\section*{Conventions and statement}

I write $r=|\mathbf r|$, $x_\pm=x\pm iy$ and $\partial_\pm=\partial_x\pm i\partial_y$, with the same notation for the components of other vectors. The functions $P_l^m$ and $Y_{lm}$ carry the Condon--Shortley phase, and $C_{lm}=\sqrt{4\pi/(2l+1)}\,Y_{lm}$. The scaled regular and irregular solid harmonics are
\begin{equation}\label{eq:def}
\begin{aligned}
R_{lm}(\mathbf r)&=\frac{r^lC_{lm}}{\sqrt{(l+m)!\,(l-m)!}}=\frac{r^lP_l^m(\cos\theta)\,e^{im\phi}}{(l+m)!},\\
I_{lm}(\mathbf r)&=\frac{\sqrt{(l+m)!\,(l-m)!}\;C_{lm}}{r^{l+1}}=\frac{(l-m)!\,P_l^m(\cos\theta)\,e^{im\phi}}{r^{l+1}}.
\end{aligned}
\end{equation}
I set $R_{lm}=0$ for $|m|>l$. Both families obey $X_{l,-m}=(-1)^mX_{lm}^*$. The lowest members are $R_{00}=1$, $R_{10}=z$, $R_{1,\pm1}=\mp x_\pm/2$ and $I_{00}=1/r$.

For two centres $\mathbf P$ and $\mathbf Q$ with parallel axes I put $\mathbf a=\mathbf r_1-\mathbf P$, $\mathbf b=\mathbf r_2-\mathbf Q$ and $\mathbf D=\mathbf Q-\mathbf P$. I want to prove, for $a+b<D$, the bipolar expansion
\begin{equation}\label{eq:bip}
\frac1{r_{12}}=\sum_{l,j=0}^\infty T_{lj},\qquad
T_{lj}=(-1)^j\sum_{m=-l}^{l}\sum_{k=-j}^{j}R_{lm}(\mathbf a)\,I^*_{l+j,m+k}(\mathbf D)\,R_{jk}(\mathbf b),
\end{equation}
and, for any two vectors, the addition theorem
\begin{equation}\label{eq:add}
R_{lm}(\mathbf a+\mathbf b)=\sum_{j=0}^{l}\sum_{k=-j}^{j}R_{l-j,m-k}(\mathbf a)\,R_{jk}(\mathbf b).
\end{equation}

\section*{First route: rotations and the Legendre series}

\subsection*{Addition theorem by lowering}

The lowering operator of angular momentum, in units of $\hbar$, is $\hat\ell_-=x_-\partial_z-z\partial_-$. It acts as $\hat\ell_-C_{lm}=\sqrt{(l+m)(l-m+1)}\,C_{l,m-1}$. The factorials in \eqref{eq:def} remove the square root:
\begin{equation}\label{eq:lower}
\hat\ell_-R_{lm}=(l-m+1)R_{l,m-1},\qquad R_{l,l-\nu}=\frac{\hat\ell_-^{\,\nu}}{\nu!}R_{ll}.
\end{equation}
From $P_l^l=(-1)^l(2l-1)!!\,\sin^l\theta$ I get $R_{ll}=(-x_+/2)^l/l!$. This is a power of a linear function, so the binomial theorem gives
\begin{equation}\label{eq:top}
R_{ll}(\mathbf a+\mathbf b)=\sum_{j=0}^lR_{l-j,l-j}(\mathbf a)\,R_{jj}(\mathbf b).
\end{equation}
Rotating $\mathbf a$ and $\mathbf b$ together rotates their sum. On a function of $\mathbf a+\mathbf b$, the operator $\hat\ell_-$ therefore acts as $\hat\ell_-^{(a)}+\hat\ell_-^{(b)}$. These two operators commute, so
\begin{equation}
\frac{\bigl(\hat\ell_-^{(a)}+\hat\ell_-^{(b)}\bigr)^\nu}{\nu!}=\sum_{\sigma=0}^{\nu}\frac{\bigl(\hat\ell_-^{(a)}\bigr)^{\nu-\sigma}}{(\nu-\sigma)!}\,\frac{\bigl(\hat\ell_-^{(b)}\bigr)^{\sigma}}{\sigma!}.
\end{equation}
Applying this to \eqref{eq:top} and using \eqref{eq:lower} on each factor, I find
\begin{equation}
R_{l,l-\nu}(\mathbf a+\mathbf b)=\sum_{j=0}^l\sum_{\sigma=0}^{\nu}R_{l-j,l-j-\nu+\sigma}(\mathbf a)\,R_{j,j-\sigma}(\mathbf b).
\end{equation}
With $m=l-\nu$ and $k=j-\sigma$ this is \eqref{eq:add}.

\subsection*{The Coulomb kernel}

I write $\mathbf r_2-\mathbf r_1=\mathbf D-\mathbf d$, where $\mathbf d=\mathbf a-\mathbf b$ has length $d\le a+b<D$. Let $\gamma$ be the angle between $\mathbf d$ and $\mathbf D$. The Legendre generating function and the spherical-harmonic addition theorem, $P_n(\cos\gamma)=\sum_\mu C_{n\mu}(\hat{\mathbf d})C^*_{n\mu}(\hat{\mathbf D})$, give
\begin{equation}\label{eq:lap}
\frac1{r_{12}}=\sum_{n=0}^\infty\frac{d^n}{D^{n+1}}P_n(\cos\gamma)=\sum_{n=0}^\infty\sum_{\mu=-n}^nR_{n\mu}(\mathbf a-\mathbf b)\,I^*_{n\mu}(\mathbf D),
\end{equation}
because the scale factors of $R$ and $I$ cancel. I insert \eqref{eq:add}, use $R_{jk}(-\mathbf b)=(-1)^jR_{jk}(\mathbf b)$, and rename $l=n-j$, $m=\mu-k$. The $n$th term becomes $\sum_{l+j=n}T_{lj}$, which proves \eqref{eq:bip} when it is summed by total order $n$.

\subsection*{Absolute convergence and remainder}

To free the order of summation I bound the moduli. By \eqref{eq:def}, a single term of \eqref{eq:bip} has modulus
\begin{equation}
\frac{a^lb^j}{D^{n+1}}\,\bigl|C_{lm}(\hat{\mathbf a})C_{jk}(\hat{\mathbf b})\bigr|\;g_{mk}\bigl|C_{n\mu}(\hat{\mathbf D})\bigr|,\qquad
g_{mk}^2=\binom{n+\mu}{l+m}\binom{n-\mu}{l-m}.
\end{equation}
At fixed $\mu$, Vandermonde's identity sums $g_{mk}^2$ to $\binom{2n}{2l}$. Since $\sum_m|C_{lm}|^2=1$, the Cauchy--Schwarz inequality bounds the sum of moduli over $m$ and $k$ by $\binom{2n}{2l}^{1/2}a^lb^j/D^{n+1}$. A second use of that inequality, over the $n+1$ values of $l$, gives
\begin{equation}\label{eq:major}
\sum_{l=0}^n\binom{2n}{2l}^{1/2}\frac{a^lb^{n-l}}{D^{n+1}}\le\frac{\sqrt{n+1}}{D}\left(\frac{a+b}{D}\right)^n,
\end{equation}
since $\sum_l\binom{2n}{2l}a^{2l}b^{2n-2l}$ is part of the binomial expansion of $(a+b)^{2n}$. The right side is summable for $a+b<D$, so the fourfold series converges absolutely. From $|P_n|\le1$ in \eqref{eq:lap} I also obtain
\begin{equation}\label{eq:rem}
\Bigl|\frac1{r_{12}}-\sum_{l+j\le L}T_{lj}\Bigr|\le\frac1{D-a-b}\left(\frac{a+b}{D}\right)^{L+1}.
\end{equation}

\section*{Second route: Cartesian derivatives and Taylor's theorem}

\subsection*{Derivatives of the harmonics}

I start again from \eqref{eq:def}. Suppose a function is harmonic away from the origin, homogeneous of degree $l$ or $-l-1$, and proportional to $e^{im\phi}$. Its polar part is then a regular solution of the associated Legendre equation, hence a multiple of $P_l^m$. For $m\ge0$ I fix the multiple by the leading behaviour at the positive $z$ axis,
\begin{equation}\label{eq:axis}
P_l^m(\cos\theta)\sim\frac{(l+m)!}{m!\,(l-m)!}\left(-\frac{\sin\theta}{2}\right)^m\qquad(\theta\to0).
\end{equation}

Consider the polynomial, with non-negative integers $p,q,s$,
\begin{equation}\label{eq:poly}
S_{lm}(\mathbf r)=\sum_{\substack{p+q+s=l\\p-q=m}}\frac{(-x_+/2)^p\,(x_-/2)^q\,z^s}{p!\,q!\,s!}.
\end{equation}
Since $\partial_\pm=2\,\partial/\partial x_\mp$, termwise differentiation gives
\begin{equation}\label{eq:dR}
\partial_zS_{lm}=S_{l-1,m},\qquad\partial_\pm S_{lm}=\pm S_{l-1,m\pm1}.
\end{equation}
Hence $\nabla^2=\partial_z^2+\partial_+\partial_-$ annihilates $S_{lm}$. Near the axis its leading term is $(-x_+/2)^mz^{l-m}/[m!\,(l-m)!]$, which by \eqref{eq:axis} is that of $R_{lm}$. Thus $S_{lm}=R_{lm}$, with negative $m$ following by conjugation.

For the irregular family, $\partial_+x_+=0$ gives $\partial_+^mr^{-1}=(-1)^m(2m-1)!!\,x_+^m\,r^{-2m-1}$. Applying $(-\partial_z)^{l-m}$ produces a harmonic function of degree $-l-1$ with the factor $e^{im\phi}$. Its leading term near the axis is $(-x_+/2)^m(l+m)!\,z^{-l-m-1}/m!$, which is that of $I_{lm}$. On harmonic functions $\partial_+(-\partial_-)=\partial_z^2$, and this relation together with conjugation extends the identification to
\begin{equation}
(-\partial_z)^s\,\partial_+^p\,(-\partial_-)^q\,\frac1r=I_{p+q+s,\,p-q}(\mathbf r).
\end{equation}
Conjugating and raising one exponent at a time, I read off, for $|m|\le l$,
\begin{equation}\label{eq:dI}
\partial_zI^*_{lm}=-I^*_{l+1,m},\qquad\partial_\mp I^*_{lm}=\pm I^*_{l+1,m\pm1}.
\end{equation}

\subsection*{Taylor coefficients}

The directional derivative is $\mathbf b\cdot\nabla=\tfrac12b_+\partial_-+\tfrac12b_-\partial_++b_z\partial_z$, so the multinomial theorem gives
\begin{equation}
\frac{(\mathbf b\cdot\nabla)^j}{j!}=\sum_{p+q+s=j}\frac{(b_+/2)^p(b_-/2)^q\,b_z^s}{p!\,q!\,s!}\,\partial_-^p\partial_+^q\partial_z^s.
\end{equation}
Put $k=p-q$. By \eqref{eq:dR}, the derivatives turn $R_{lm}$ into $(-1)^pR_{l-j,m-k}$. By \eqref{eq:dI}, they turn $I^*_{lm}$ into $(-1)^{q+s}I^*_{l+j,m+k}$, and $(-1)^{q+s}=(-1)^j(-1)^p$. In both cases the sum at fixed $k$ is the polynomial \eqref{eq:poly} evaluated at $\mathbf b$:
\begin{align}
\frac{(\mathbf b\cdot\nabla)^j}{j!}R_{lm}(\mathbf r)&=\sum_kR_{l-j,m-k}(\mathbf r)\,R_{jk}(\mathbf b),\label{eq:tR}\\
\frac{(\mathbf b\cdot\nabla)^j}{j!}I^*_{lm}(\mathbf r)&=(-1)^j\sum_kI^*_{l+j,m+k}(\mathbf r)\,R_{jk}(\mathbf b).\label{eq:tI}
\end{align}
The Taylor series of the polynomial $R_{lm}$ about $\mathbf r=\mathbf a$ ends at $j=l$. Summing \eqref{eq:tR} over $j$ therefore gives \eqref{eq:add}.

For the kernel I define
\begin{equation}
f(\xi,\eta)=(\mathbf v\cdot\mathbf v)^{-1/2},\qquad\mathbf v=\mathbf D-\xi\mathbf a+\eta\mathbf b,
\end{equation}
so that $f(1,1)=1/r_{12}$. The coefficient of $\xi^l\eta^j$ is $(\mathbf b\cdot\nabla)^j(-\mathbf a\cdot\nabla)^lI^*_{00}/(j!\,l!)$ at $\mathbf D$. Equation \eqref{eq:tI} with the vector $-\mathbf a$ gives $\sum_mR_{lm}(\mathbf a)I^*_{lm}$, the two factors $(-1)^l$ cancelling. A second application, with $\mathbf b$, gives $T_{lj}$.

\subsection*{Convergence from the complex singularities}

I now let $\xi$ and $\eta$ be complex, keeping the dot product bilinear. If $\mathbf v\cdot\mathbf v=0$, the real and imaginary parts of $\mathbf v$ are orthogonal and equally long. Then $\mathbf v=c(\mathbf e_1+i\mathbf e_2)$ with $c\ge0$ in some real orthonormal frame, so $\mathbf v\cdot(\mathbf e_1+i\mathbf e_2)=0$ and $\mathbf v\cdot\mathbf e_3=0$. With $\perp$ denoting the length of the projection on the plane of $\mathbf e_1$ and $\mathbf e_2$, these two equations imply
\begin{equation}
D_\perp\le|\xi|\,a_\perp+|\eta|\,b_\perp,\qquad|D_3|\le|\xi|\,|a_3|+|\eta|\,|b_3|.
\end{equation}
The triangle inequality in two dimensions then gives $D\le|\xi|a+|\eta|b$.

For $a+b<D$ I can choose $\kappa>1$ with $\kappa(a+b)<D$. The bidisc $|\xi|,|\eta|<\kappa$ is simply connected and contains no zero of $\mathbf v\cdot\mathbf v$, so $f$ is holomorphic there. Its double Taylor series converges absolutely at $\xi=\eta=1$, which proves \eqref{eq:bip}.

\section*{The translation operator and its cost}

I define the moments of a charge density by $M_{lm}(\mathbf P)=\int\rho(\mathbf r)R_{lm}(\mathbf r-\mathbf P)\,d^3r$. For a new centre $\mathbf P'$ I put $\mathbf t=\mathbf P-\mathbf P'$, so that $\mathbf r-\mathbf P'=\mathbf t+(\mathbf r-\mathbf P)$. Integrating \eqref{eq:add} gives
\begin{equation}\label{eq:shift}
M_{lm}(\mathbf P')=\sum_{j=0}^l\sum_{k=-j}^jW_{lm,jk}(\mathbf t)\,M_{jk}(\mathbf P),\qquad W_{lm,jk}(\mathbf t)=R_{l-j,m-k}(\mathbf t).
\end{equation}
The matrix $W$ is lower triangular with unit diagonal. The moments through rank $L$ at one centre thus determine those at the other exactly. Equation \eqref{eq:add} also gives $W(\mathbf t')W(\mathbf t)=W(\mathbf t+\mathbf t')$, so the inverse is $W(-\mathbf t)$.

Counting one product for each entry that does not vanish identically, I find for a general direction
\begin{equation}
N_{\rm gen}=\sum_{l=0}^L\sum_{j=0}^l(2j+1)(2l-2j+1)=\frac{(L+1)(L+2)(L^2+3L+3)}{6}=O(L^4).
\end{equation}
Along the $z$ axis $R_{lm}(t\hat{\mathbf z})=\delta_{m0}\,t^l/l!$, and the shift conserves $m$:
\begin{equation}
M_{lm}(\mathbf P')=\sum_{j=|m|}^l\frac{t^{l-j}}{(l-j)!}\,M_{jm}(\mathbf P).
\end{equation}
This takes $(l+1)^2$ products at rank $l$. A rotation mixes moments of equal rank through a Wigner matrix rescaled by the factorials of \eqref{eq:def}, which takes $(2l+1)^2$ products. Rotating $\mathbf t$ onto the $z$ axis, shifting and rotating back therefore takes
\begin{equation}
N_{\rm rot}=\sum_{l=0}^L\bigl[2(2l+1)^2+(l+1)^2\bigr]=\frac{(L+1)(2L+3)(3L+2)}{2}=O(L^3).
\end{equation}
Clebsch--Gordan coupling of ranks $l-1$ and 1 gives each Wigner element of rank $l$ as at most nine terms, so building the matrices is also $O(L^3)$. At $L=20$ the counts are $N_{\rm gen}=35651$ and $N_{\rm rot}=27993$.

\section*{Dipole--dipole energy of two model water molecules}

Let two charge distributions in vacuum, each of finite total absolute charge, lie within spheres about $\mathbf P$ and $\mathbf Q$ whose radii sum to less than $D$. By \eqref{eq:major} the series converges uniformly, so I may integrate it term by term. With $\mathbf D$ along $z$, $I_{n\mu}(\mathbf D)=\delta_{\mu0}\,n!/D^{n+1}$, and the interaction energy in SI units is
\begin{equation}\label{eq:E}
E=\frac1{4\pi\varepsilon_0}\sum_{l,j}(-1)^j\frac{(l+j)!}{D^{l+j+1}}\sum_mM^A_{lm}M^B_{j,-m}.
\end{equation}
For neutral molecules the first term has $l=j=1$. In terms of the dipole vector $\mathbf p$, the moments are $M_{10}=p_z$ and $M_{1,\pm1}=\mp p_\pm/2$, so
\begin{equation}\label{eq:dd}
E_{\rm dd}=-\frac{2}{4\pi\varepsilon_0D^3}\Bigl[p_z^Ap_z^B-\tfrac14\bigl(p_+^Ap_-^B+p_-^Ap_+^B\bigr)\Bigr]=\frac{\mathbf p^A\cdot\mathbf p^B-3p_z^Ap_z^B}{4\pi\varepsilon_0D^3}.
\end{equation}

I model two water molecules of a process gas as rigid sets of three point charges. Molecule $A$ has $-2\delta e$ at $\mathbf P$ and $+\delta e$ at each of the displacements $(\pm u,0,w)$. I assume $\delta=0.4$, $u=0.8$~\AA{} and $w=0.6$~\AA{}, so the results are the model's. Molecule $B$ is a copy turned by a right angle about $z$ and centred at $\mathbf Q$, with $D=6$~\AA{}. Each molecule has radius $h=\sqrt{u^2+w^2}=1$~\AA{}, so $2h<D$ holds.

The monopoles and all moments of odd $m$ vanish. For $l\ge1$ and even $m$,
\begin{equation}
M^A_{lm}=\frac{2\delta e\,h^lP_l^m(w/h)}{(l+m)!},\qquad M^B_{l,-m}=(-1)^{m/2}M^A_{lm}.
\end{equation}
The sum over $m$ in \eqref{eq:E} is then symmetric in $l$ and $j$, so the terms of odd $l+j$ cancel in pairs. Each dipole is $2\delta ew=2.31$ debye along $z$, and \eqref{eq:dd} gives -30.719 meV. Summing \eqref{eq:E} through $l+j=4$ gives -29.024 meV, and through $l+j=6$ it gives -29.057 meV.

The direct sum over the nine pairs of charges is
\begin{equation}
E=\frac{4\delta^2e^2}{4\pi\varepsilon_0}\left[\frac1D-\frac1{\sqrt{u^2+(D+w)^2}}-\frac1{\sqrt{u^2+(D-w)^2}}+\frac1{\sqrt{2u^2+D^2}}\right],
\end{equation}
which equals -29.057 meV. The dipole term overestimates the attraction by 5.7 percent. The error of the sixth-order sum lies within the bound of 1.1 meV obtained by applying \eqref{eq:rem} to each pair.

The relative error $|E_L/E-1|$, where $E_L$ is \eqref{eq:E} summed through $l+j=L$ and $E$ is the direct sum, is plotted against $D$ at fixed $u=0.8$~\AA{} and $w=0.6$~\AA{}. Since the odd orders cancel, it falls as $D^{-L}$ at large distance for $L=2$, 4 and 6. The remainder bound for $L=6$, divided by $|E|$, lies far above the actual error and grows without limit as $D$ approaches $2h$, whereas the error itself stays small for this orientation.

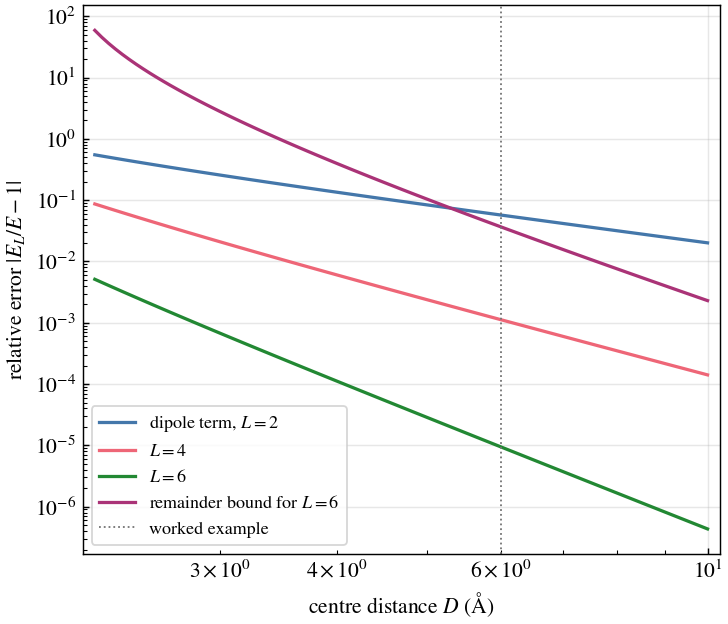

\section*{What each route assumes}

The first route assumes the angular-momentum ladder formula, the Legendre generating function and the spherical-harmonic addition theorem. It obtains \eqref{eq:add} from rotational covariance and deduces \eqref{eq:bip} from it. Summation by total order needs $|\mathbf a-\mathbf b|<D$. The stronger condition $a+b<D$ gives absolute convergence in all four indices.

The second route assumes Laplace's equation for $1/r$, the uniqueness and axial behaviour of the regular Legendre solution, and the convergence of the Taylor series of a function holomorphic in a bidisc. It obtains \eqref{eq:bip} and \eqref{eq:add} separately, neither from the other. It proves absolute convergence in $l$ and $j$, with the finite sums over $m$ and $k$ done first.

Both routes assume the scaling and phase of \eqref{eq:def}, parallel axes at the two centres, and $\mathbf D$ pointing from $\mathbf P$ to $\mathbf Q$, which places the sign $(-1)^j$ on the second centre. Their common condition $a+b<D$ cannot be weakened as a condition on lengths alone. For $\mathbf D=D\hat{\mathbf z}$, $\mathbf a=a\hat{\mathbf z}$ and $\mathbf b=-b\hat{\mathbf z}$,
\begin{equation}
T_{lj}=\binom{l+j}{l}\frac{a^lb^j}{D^{l+j+1}},\qquad\sum_{l+j=n}T_{lj}=\frac{(a+b)^n}{D^{n+1}},
\end{equation}
and the series diverges for $a+b\ge D$. For a density of unbounded support, such as a product of Gaussian basis functions, I have therefore established \eqref{eq:E} for the parts inside two separated spheres. The shift \eqref{eq:shift} rests on a polynomial identity, so it holds for any $\mathbf t$ and any density whose absolute moments through order $L$ are finite.